\section{Threshold shift from a tunnelling front in the gate insulator}

Electrons that tunnel from the channel into traps of the gate insulator raise the threshold voltage of an n-channel thin-film transistor. If the traps have a uniform volume density $N_t$ and are filled from the channel interface to a depth $X$, the shift is
\begin{equation}
\Delta V_{th}=\frac{qN_t}{\varepsilon}\left(Xd-\frac{X^2}{2}\right),\qquad X(t)=\lambda\ln\frac{t}{t_0},
\label{eq:main}
\end{equation}
for $0\le X\le d$. Here $d$ is the insulator thickness, $\varepsilon$ its permittivity, $q>0$ the elementary charge, $t$ the stress time, $\lambda$ the tunnelling length and $t_0$ the filling time constant extrapolated to the interface. This page derives both parts of the formula, and then the correction that comes from the finite width of the front.

\subsection{Conventions and premises}

The coordinate $x$ runs from the channel interface at $x=0$ to the gate at $x=d$. The electric field $E$ is positive when it points towards the gate. Potentials are electrostatic potentials $\phi$, with $E=-d\phi/dx$. All quantities are uniform along the channel. The derivation uses these premises:
\begin{enumerate}
\item The insulator has one permittivity $\varepsilon$. Its traps have the uniform density $N_t$, are neutral when empty and carry charge $-q$ when filled. All are empty at $t=0$.
\item Threshold is the gate voltage that puts the semiconductor into one fixed reference state. Its potential at the interface and its charge per area are therefore the same before and after stress. Interface charge and the work functions do not change either.
\item Traps exchange electrons with the channel alone, and a filled trap stays filled, both during stress and during the reading of the threshold.
\item The tunnelling electron meets a rectangular barrier of height $B$, measured from its energy to the conduction-band edge of the insulator. Its effective mass in the barrier is $m^*$. Trapped charge leaves $B$ unchanged.
\item The capture rate of an empty trap is proportional to the squared amplitude of the channel wave function at the trap. The electron supply from the channel is constant during stress.
\end{enumerate}

\subsection{Step 1: how much a trapped charge counts}

Let $n(x)$ be the density of filled traps. The charge density added by stress is $-qn(x)$. Gauss's law in the insulator reads
\begin{equation}
\varepsilon\frac{dE}{dx}=\rho(x),
\end{equation}
where $\rho$ is the total charge density. Write $\delta E$ for the change of field between the fresh and the stressed device, each held at its own threshold. Subtracting the two forms of Gauss's law gives
\begin{equation}
\varepsilon\frac{d\,\delta E}{dx}=-q\,n(x).
\end{equation}
By premise 2 the charge per area on the semiconductor side is the same in both cases, so the displacement that enters the insulator is the same, and $\delta E(0)=0$. Integration from the interface yields
\begin{equation}
\delta E(x)=-\frac{q}{\varepsilon}\int_0^x n(x')\,dx'.
\end{equation}
The potential at the interface is also unchanged. The change of gate potential is therefore the change of the voltage across the insulator:
\begin{equation}
\Delta V_{th}=-\int_0^d\delta E(x)\,dx=\frac{q}{\varepsilon}\int_0^d dx\int_0^x n(x')\,dx'.
\end{equation}
The double integral covers the triangle $0\le x'\le x\le d$. For a fixed $x'$, the variable $x$ runs from $x'$ to $d$, an interval of length $d-x'$. Exchanging the order of integration gives
\begin{equation}
\Delta V_{th}=\frac{q}{\varepsilon}\int_0^d (d-x)\,n(x)\,dx .
\label{eq:moment}
\end{equation}
Each trapped electron is thus weighted by its distance from the gate. An electron at the channel interface has the full weight $d$, and one at the gate has weight zero. The shift is positive because the gate must supply a higher potential to restore the reference state against the negative trapped charge.

\subsection{Step 2: the filling time constant at depth $x$}

Inside the rectangular barrier the wave function $\psi$ of the channel electron obeys
\begin{equation}
\frac{\hbar^2}{2m^*}\frac{d^2\psi}{dx^2}=B\,\psi .
\end{equation}
The solutions are $e^{-\kappa x}$ and $e^{+\kappa x}$ with
\begin{equation}
\kappa=\frac{\sqrt{2m^*B}}{\hbar}.
\end{equation}
We treat the insulator as semi-infinite for the wave function, a further premise, so the growing solution is absent. The squared amplitude then falls as $e^{-2\kappa x}$. By premise 5 the capture rate falls in the same way. Its inverse is the filling time constant
\begin{equation}
\tau(x)=t_0\,e^{x/\lambda},\qquad \lambda=\frac{1}{2\kappa}=\frac{\hbar}{2\sqrt{2m^*B}} .
\label{eq:tau}
\end{equation}
The factor 2 in $\lambda$ comes from squaring the amplitude. The proportionality constant of the rate is contained in $t_0$.

\subsection{Step 3: the front}

Let $f(x,t)$ be the probability that a trap at depth $x$ is filled. Empty traps fill at the rate $1/\tau(x)$ and filled traps do not empty, so
\begin{equation}
\frac{\partial f}{\partial t}=\frac{1-f}{\tau(x)},\qquad f(x,0)=0 .
\end{equation}
Since $\tau$ does not depend on time, the solution is
\begin{equation}
f(x,t)=1-\exp\left(-\frac{t}{t_0}e^{-x/\lambda}\right).
\label{eq:f}
\end{equation}
Define the front $X(t)$ as the depth at which the time constant equals the stress time. Setting $\tau(X)=t$ in equation (\ref{eq:tau}) and taking the logarithm gives
\begin{equation}
X(t)=\lambda\ln\frac{t}{t_0}.
\label{eq:X}
\end{equation}
With this definition $t/t_0=e^{X/\lambda}$, and the occupancy becomes
\begin{equation}
f=1-\exp\left(-e^{-s}\right),\qquad s=\frac{x-X(t)}{\lambda}.
\label{eq:shape}
\end{equation}
Time enters through $X$ alone. The profile therefore moves into the insulator without changing its shape, and advances by $\lambda\ln 10$ for each decade of stress time. At the front itself, $s=0$ and $f=1-1/e$.

The width of the profile follows from equation (\ref{eq:shape}). The occupancy is $9/10$ where $e^{-s}=\ln 10$, and $1/10$ where $e^{-s}=\ln(10/9)$. The distance between these two depths is
\begin{equation}
w=\lambda\ln\frac{\ln 10}{\ln(10/9)} .
\label{eq:w}
\end{equation}
It is a fixed multiple of $\lambda$, namely $3.08\,\lambda$.

Now let $\lambda$ tend to zero while $X$ is held fixed. For $x<X$ the exponent $-s$ grows without limit and $f$ tends to 1. For $x>X$ it tends to minus infinity and $f$ tends to 0. In this sharp-front limit the traps are filled up to $X$ and empty beyond it.

\subsection{Step 4: the threshold shift}

For a sharp front inside the insulator, $n=N_t$ for $0<x<X$ and $n=0$ for $X<x<d$. Equation (\ref{eq:moment}) becomes
\begin{equation}
\Delta V_{th}=\frac{qN_t}{\varepsilon}\int_0^X(d-x)\,dx=\frac{qN_t}{\varepsilon}\left(Xd-\frac{X^2}{2}\right),
\end{equation}
which is equation (\ref{eq:main}). Completing the square puts it into a second form:
\begin{equation}
\Delta V_{th}=\frac{qN_t}{2\varepsilon}\left[d^2-(d-X)^2\right].
\label{eq:square}
\end{equation}
The shift grows with $X$ until the front reaches the gate. This happens at $t=t_0e^{d/\lambda}$. All traps are then filled, and within the premises the shift stays at
\begin{equation}
\Delta V_{max}=\frac{qN_td^2}{2\varepsilon}.
\end{equation}
For $t<t_0$ equation (\ref{eq:X}) gives a negative depth. The sharp-front model then has no filled traps, and the shift is zero.

\subsection{Step 5: when the shift is logarithmic in time}

Factor the leading term out of equation (\ref{eq:main}):
\begin{equation}
\Delta V_{th}=\frac{qN_td\lambda}{\varepsilon}\,\ln\frac{t}{t_0}\,\left(1-\frac{X}{2d}\right).
\label{eq:log}
\end{equation}
For $X\ll d$ the bracket tends to 1 and the shift is linear in $\ln t$. The linear law exceeds the sharp-front shift, and the excess is the fraction $X/(2d)$ of the linear value.

The slope is more sensitive. From $dX/d\ln t=\lambda$,
\begin{equation}
\frac{d\,\Delta V_{th}}{d\ln t}=\frac{qN_t\lambda}{\varepsilon}(d-X),
\label{eq:slope}
\end{equation}
so the slope has fallen by the fraction $X/d$ of its value at $X=0$. Multiplying by $\ln 10$ gives the shift per decade of time. A second derivative gives
\begin{equation}
\frac{d^2\Delta V_{th}}{d(\ln t)^2}=-\frac{qN_t\lambda^2}{\varepsilon}.
\end{equation}
Plotted against $\ln t$, the shift is a parabola that opens downwards, with its maximum at $X=d$. If the slope is to stay within a fraction $\eta$ of its initial value, the condition is $X\le\eta d$, or
\begin{equation}
t\le t_0\,e^{\eta d/\lambda}.
\end{equation}

A test often compares two readings, at $t_a$ and at a later $t_b$. With $X_a$ and $X_b$ the two front depths, equation (\ref{eq:main}) gives
\begin{equation}
\Delta V_{th}(t_b)-\Delta V_{th}(t_a)=\frac{qN_t\lambda}{\varepsilon}\ln\frac{t_b}{t_a}\left(d-\frac{X_a+X_b}{2}\right).
\label{eq:window}
\end{equation}
To see this, factor $X_b-X_a$ out of the difference and use $X_b-X_a=\lambda\ln(t_b/t_a)$. The parameter $t_0$ remains in the result through the mean depth of the front.

\subsection{Step 6: correction for the finite width of the front}

The occupancy (\ref{eq:f}) can be integrated without the sharp-front limit. Write
\begin{equation}
\Delta V_{kin}=\frac{qN_t}{\varepsilon}\,J,\qquad J=\int_0^d(d-x)\,f(x,t)\,dx ,
\end{equation}
and let $G(x)=xd-x^2/2$, so that $G'(x)=d-x$ and $G(0)=0$. Integration by parts gives
\begin{equation}
J=G(d)f(d,t)+\int_0^dG(x)\left(-\frac{\partial f}{\partial x}\right)dx .
\label{eq:parts}
\end{equation}
In the variable $s$ the factor $-\partial f/\partial x$ becomes a normalised density:
\begin{equation}
-\frac{\partial f}{\partial x}\,dx=p(s)\,ds,\qquad p(s)=e^{-s}\exp\left(-e^{-s}\right).
\end{equation}
Its moments follow from the substitution $v=e^{-s}$, which turns $p(s)\,ds$ into $e^{-v}dv$ on $0<v<\infty$. With $\gamma$ for Euler's constant and $\Gamma$ for the gamma function,
\begin{equation}
\int_{-\infty}^{\infty}s\,p\,ds=-\Gamma'(1)=\gamma,\qquad
\int_{-\infty}^{\infty}s^2p\,ds=\Gamma''(1)=\gamma^2+\frac{\pi^2}{6}.
\end{equation}
Extend the integral in equation (\ref{eq:parts}) to all $s$ and collect what this changes in a remainder $r$. Since $G(X+\lambda s)$ is quadratic in $s$, the two moments suffice:
\begin{equation}
J=\bar X d-\frac{\bar X^2}{2}-\frac{\pi^2\lambda^2}{12}+r,\qquad \bar X=X+\gamma\lambda .
\label{eq:J}
\end{equation}

The remainder has two parts. Beyond the gate, let $s_d=(d-X)/\lambda$. Because $f(d,t)$ is the integral of $p$ from $s_d$ to infinity, and $G(d)-G(x)=(x-d)^2/2$, this part is
\begin{equation}
r_1=\frac{\lambda^2}{2}\int_{s_d}^{\infty}(s-s_d)^2p(s)\,ds\le\lambda^2e^{-(d-X)/\lambda},
\end{equation}
where the bound uses $p(s)\le e^{-s}$. On the channel side, $x<0$ and $G$ is negative. With $\theta=t/t_0$ and $v=e^{-s}$, this part is
\begin{equation}
r_2=\int_{\theta}^{\infty}\left[\lambda d\ln\frac{v}{\theta}+\frac{\lambda^2}{2}\ln^2\frac{v}{\theta}\right]e^{-v}dv\le e^{-\theta}\left(\frac{\lambda d}{\theta}+\frac{\lambda^2}{\theta^2}\right),
\end{equation}
where the bound uses $\ln(v/\theta)\le(v-\theta)/\theta$. Both parts are positive, so
\begin{equation}
0\le r\le\lambda^2e^{-(d-X)/\lambda}+e^{-t/t_0}\left(\frac{\lambda d\,t_0}{t}+\frac{\lambda^2t_0^2}{t^2}\right).
\label{eq:r}
\end{equation}
The remainder becomes exponentially small when the front is many lengths $\lambda$ away from the gate and $t$ is many times $t_0$.

Equation (\ref{eq:J}) has a simple reading. The depth $\bar X=\lambda\ln(e^{\gamma}t/t_0)$ is a front with $t_0$ replaced by $t_0e^{-\gamma}$. The term $-\pi^2\lambda^2/12$ does not depend on time and cancels between two readings. Apart from $r$, the sharp-front formula with this modified $t_0$ thus reproduces the kinetic difference between any two readings.

\subsection{Numerical illustration: an oxide transistor with an Al$_2$O$_3$ gate insulator}

Consider a model oxide transistor with $10$ nm of atomic-layer-deposited Al$_2$O$_3$ as gate insulator. The material parameters are assumed: relative permittivity $8$, trap density $N_t=10^{18}$ cm$^{-3}$, barrier height $B=2$ eV, effective mass $m^*=0.3\,m_e$ with $m_e$ the free-electron mass, and $t_0=10^{-10}$ s. The results below are therefore those of the model.

Equation (\ref{eq:tau}) gives $\lambda=0.126$ nm. The front advances by $0.290$ nm per decade of time, and its width from equation (\ref{eq:w}) is $0.389$ nm. The prefactor is $qN_t/\varepsilon=2.26$ mV/nm$^2$. The table lists the front depth, the sharp-front shift (\ref{eq:main}), the kinetic shift from equation (\ref{eq:J}) without $r$, and the sharp-front slope per decade.

\begin{center}
\begin{tabular}{ccccc}
$t$ (s) & $X$ (nm) & $\Delta V_{th}$ (mV) & $\Delta V_{kin}$ (mV) & slope (mV/decade)\\
\hline
$1$ & $2.90$ & $56.1$ & $57.2$ & $4.66$\\
$100$ & $3.48$ & $65.0$ & $66.1$ & $4.28$\\
$10000$ & $4.06$ & $73.2$ & $74.2$ & $3.90$
\end{tabular}
\end{center}

At the last time the linear logarithmic law, $qN_tdX/\varepsilon$, would give $91.9$ mV. Its excess is $20.3$ per cent of that value, in accord with equation (\ref{eq:log}). The bound (\ref{eq:r}) on $r$ at this time is $1.7 \times 10^{-24}$ of $Xd-X^2/2$.

Step 5 is illustrated by the plot of the sharp-front shift and the linear logarithmic law against stress time, with $d=10$ nm, $N_t=10^{18}$ cm$^{-3}$, relative permittivity $8$, $\lambda=0.126$ nm and $t_0=10^{-10}$ s held fixed. On the logarithmic time axis the linear law is a straight line. The sharp-front shift stays close to it at short times and bends increasingly below it as the front moves into the insulator.

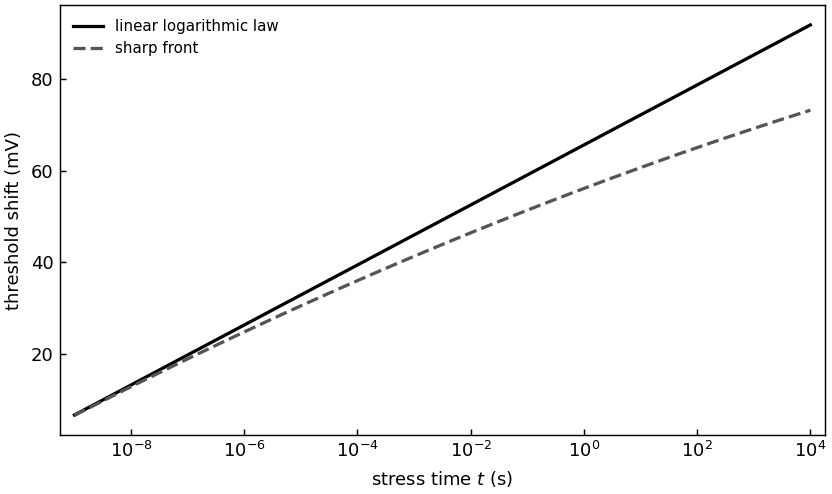

If the first row serves as the reference reading, the shift recorded between the first and last rows is $17.1$ mV for the sharp front and $16.9$ mV for the kinetic profile. With all traps filled, the model's shift would be $113$ mV.